Steady-state uncertainty of a tracked gauge bias

A gauge reads a standard once per hour. Subtracting the reference value of the standard from the reading leaves yₖ, the apparent bias in hour k. The model used throughout this page is

bₖ = bₖ₋₁ + wₖ  (the true bias takes a random step)
yₖ = bₖ + vₖ  (the reading adds noise)

Conventions and premises:
• Bias means reading minus true value, so a correction subtracts it.
• The steps wₖ are Gaussian with mean 0 and variance q > 0. The noises vₖ are Gaussian with mean 0 and variance r > 0. All of them are independent of each other and of the starting bias, which is Gaussian too.
• The standard keeps its reference thickness, and q and r are known and constant.
• The step wₖ happens just before reading k. "Prior" means after the step and before the reading; "post-reading" means after the reading has been used.
• Mₖ is the prior error variance and Pₖ the post-reading error variance. Without an index, M and P are their steady values.

PROBLEM 1. Using one reading

Before a reading, the bias b is known to be Gaussian with mean m and variance M. A reading y = b + v arrives. Find the estimate of b with the smallest mean squared error, and its error variance P.

Solution. By Bayes' rule, the density of b given y is proportional to the prior density times the density of the reading. Its exponent is

−(b − m)²/(2M) − (y − b)²/(2r).

This is quadratic in b, so the result is again Gaussian. The coefficient of b² is −½(1/M + 1/r), and that of b is m/M + y/r. Therefore

1/P = 1/M + 1/r, or P = Mr/(M + r),
new mean = P(m/M + y/r).

Since P/M = 1 − P/r, the new mean can be written as

m + K(y − m), with K = P/r = M/(M + r).

For any estimate a computed from the data, the expected squared error given the data is P + (new mean − a)². It is smallest when a is the new mean, and the minimum is P.

The weight K lies between 0 and 1. It is the post-reading variance measured in units of the reading variance.

PROBLEM 2. From hour to hour, and the steady value

Find the recursion for Pₖ and the value that it leaves unchanged.

Solution. After hour k−1 the bias is Gaussian with mean mₖ₋₁ and variance Pₖ₋₁. The next step has mean 0 and is independent of the past. It leaves the mean alone and adds its variance:

Mₖ = Pₖ₋₁ + q.

Problem 1 then gives

Pₖ = f(Pₖ₋₁), with f(x) = (x + q)r/(x + q + r),
mₖ = mₖ₋₁ + Kₖ(yₖ − mₖ₋₁), with Kₖ = Pₖ/r.

The readings yₖ do not appear in the variance recursion, so the uncertainty can be computed before any data are taken.

A steady value satisfies P = f(P). Multiplying out,

P(P + q + r) = (P + q)r
P² + qP − qr = 0.

The product of the two roots is −qr < 0, so one root is positive and the other negative. A variance needs the positive one:

P = −q/2 + √(q²/4 + qr).

The steady weight is K = P/r, and the steady prior variance is M = P + q. With constant K the update is an exponentially weighted moving average (EWMA):

mₖ = (1 − K)mₖ₋₁ + K yₖ.

PROBLEM 3. Does the uncertainty settle there?

Show that Pₖ tends to P from every starting variance P₀ ≥ 0. Then find Pₙ after n readings when nothing is known about the bias at the start.

Solution. Write f(x) = r − r²/(x + q + r). For two arguments x and a,

f(x) − f(a) = r²(x − a)/[(x + q + r)(a + q + r)].

The roots of the quadratic in Problem 2 add up to −q, so the negative root is −(P + q). Both roots are fixed points of f. Put a = P, then a = −(P + q), and divide the two results. With

zₖ = (Pₖ − P)/(Pₖ + P + q)

this gives

zₖ = zₖ₋₁ (r − P)/(P + q + r).

Here r − P = r(1 − K). From K = M/(M + r) it follows that 1 − K = r/(M + r), so P + q + r = M + r = r/(1 − K). Hence

zₖ = (1 − K)² zₖ₋₁.

For P₀ ≥ 0 the starting value obeys |z₀| < 1, and 0 < (1 − K)² < 1, so zₖ → 0. Solving the definition of zₖ for Pₖ gives

Pₖ = P + (2P + q)zₖ/(1 − zₖ),

which tends to P.

Knowing nothing at the start is the limit P₀ → ∞, where z₀ → 1 and zₙ = (1 − K)²ⁿ. Then

Pₙ = P + (2P + q)(1 − K)²ⁿ/[1 − (1 − K)²ⁿ].

For n = 1 this reduces to P₁ = r: the first reading is all the information there is.

PROBLEM 4. What a different EWMA weight costs

Someone runs the EWMA with a fixed weight λ, where 0 < λ < 2. Find its steady error variance V(λ) and compare it with P.

Solution. Let eₖ = mₖ − bₖ be the error after reading k. Inserting the model into the EWMA gives

eₖ = (1 − λ)(eₖ₋₁ − wₖ) + λvₖ.

The three terms are independent, so in the steady state V = (1 − λ)²(V + q) + λ²r. The condition 0 < λ < 2 makes (1 − λ)² < 1, and the variance settles at

V(λ) = [(1 − λ)²q + λ²r]/[λ(2 − λ)].

To compare with P, use λ(2 − λ) = 1 − (1 − λ)² and M = P + q:

λ(2 − λ)(V − P) = (1 − λ)²M + λ²r − P
= (M + r)λ² − 2Mλ + (M − P).

Problem 1 gives M = (M + r)K and M − P = M²/(M + r) = (M + r)K². The right side is therefore a perfect square:

V(λ) = P + (M + r)(λ − K)²/[λ(2 − λ)].

The added term is positive unless λ = K. This confirms the weight P/r by a second route and gives the price of any other setting. Two special cases:
• λ = 1 uses the latest reading alone and gives V = r.
• λ → 0 makes V grow without bound, because the estimate no longer follows the drift.

PROBLEM 5. Slow drift

Simplify P for q much less than r, and bound the error of the simplification.

Solution. From the quadratic, P² = qr − qP < qr, so P < √(qr). Also √(q²/4 + qr) > √(qr), so P > √(qr) − q/2. Together,

√(qr) − q/2 < P < √(qr).

Relative to √(qr), the shortfall of P is less than ½√(q/r). It vanishes as q/r → 0, which gives

P ≈ √(qr), K ≈ √(q/r), standard deviation √P ≈ (qr)^(1/4).

The fourth root has a practical consequence. In this limit, halving the noise variance r lowers the standard deviation of the bias estimate by the factor 2^(−1/4) = 0.841, whereas the standard deviation of a single reading falls by 2^(−1/2) = 0.707.

PROBLEM 6. The hourly oxide standard on an ellipsometer

An ellipsometer measures an oxide standard of reference thickness 100 Å every hour. This is a model gauge with an assumed bias step of standard deviation √q = 0.04 Å per hour and an assumed reading noise of standard deviation √r = 0.2 Å.

(a) Find the steady weight and the uncertainty of the bias.
(b) The last bias estimate was 0.3 Å, and the standard now reads 100.6 Å. Update the estimate, then correct a product oxide that reads 85.2 Å in the same hour.
(c) After a service the bias is unknown. How does the uncertainty come down?
(d) What does a weight of 0.5 cost, and what would half-hourly readings gain?

Solution.

(a) The variances are q = 0.00160 Å² and r = 0.0400 Å². Problem 2 gives

P = 0.00724 Å²
K = P/r = 0.181
√P = 0.0851 Å just after a reading
√M = √(P + q) = 0.0940 Å just before the next one

The slow-drift formula gives √P ≈ (qr)^(1/4) = 0.0894 Å, which lies above the full result, as Problem 5 requires.

(b) The apparent bias is y = 100.6 − 100 = 0.60 Å. It differs from the old estimate by 0.30 Å, and the fraction K of this difference is adopted:

new bias estimate = 0.354 Å.

Assume that the same additive bias acts on the product film, and that the product reading has independent noise of the same variance r. The corrected thickness is

85.2 Å − 0.354 Å = 84.85 Å.

Its error is the sum of two independent parts, the error of the bias estimate and the noise of the product reading. The standard deviation is √(P + r) = 0.217 Å. Correcting with the latest standard reading alone would give √(2r) = 0.283 Å.

(c) Problem 3 gives the standard deviation √Pₙ of the bias estimate after n hourly readings:

n = 1: 0.200 Å
n = 2: 0.143 Å
n = 4: 0.106 Å
n = 8: 0.0890 Å
n = 16: 0.0852 Å

During this start-up the weight is Kₙ = Pₙ/r. It begins at 1 and falls towards K.

(d) With λ = 0.5, Problem 4 gives a steady standard deviation √V = 0.118 Å in place of 0.0851 Å. This weight is larger than K, so the estimate passes on more reading noise than it should.

The plot below shows √V against the weight λ for this gauge, with √q = 0.04 Å per hour and √r = 0.2 Å held fixed. The curve touches the level √P at λ = K and rises on both sides, more steeply towards small weights.

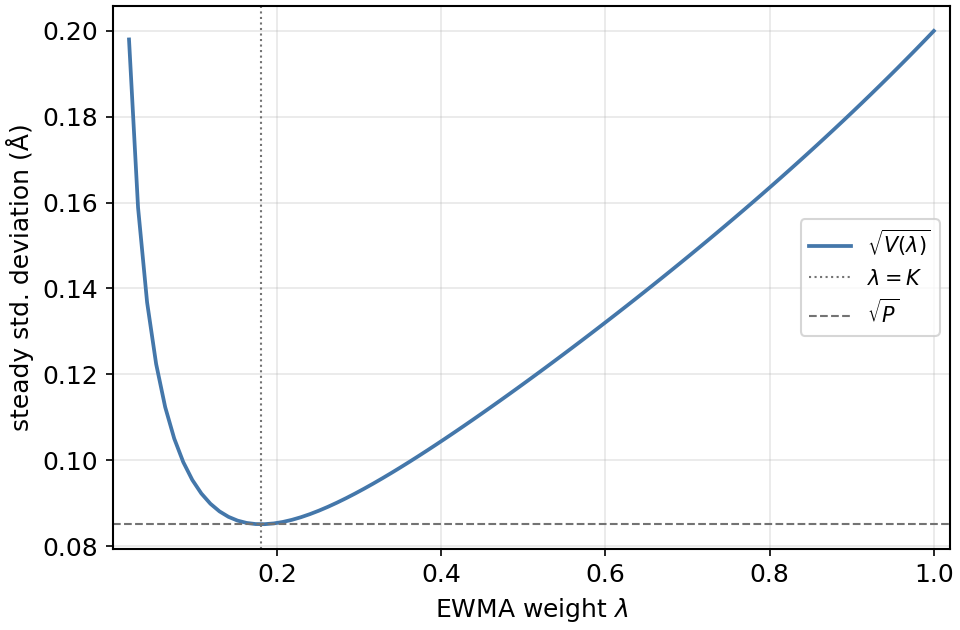

For half-hourly readings, split each hourly step into two independent steps of variance q/2 and keep r. The formula for P with q/2 in place of q gives

√P = 0.0726 Å, with weight 0.132.

Twice as many readings thus multiply the post-reading standard deviation by 0.853. The slow-drift formula predicts the factor 2^(−1/4) = 0.841.

Result for the model gauge: once the start-up in (c) has died away, run the EWMA with weight 0.181, and quote a bias uncertainty of 0.0851 Å (one standard deviation) right after each hourly reading.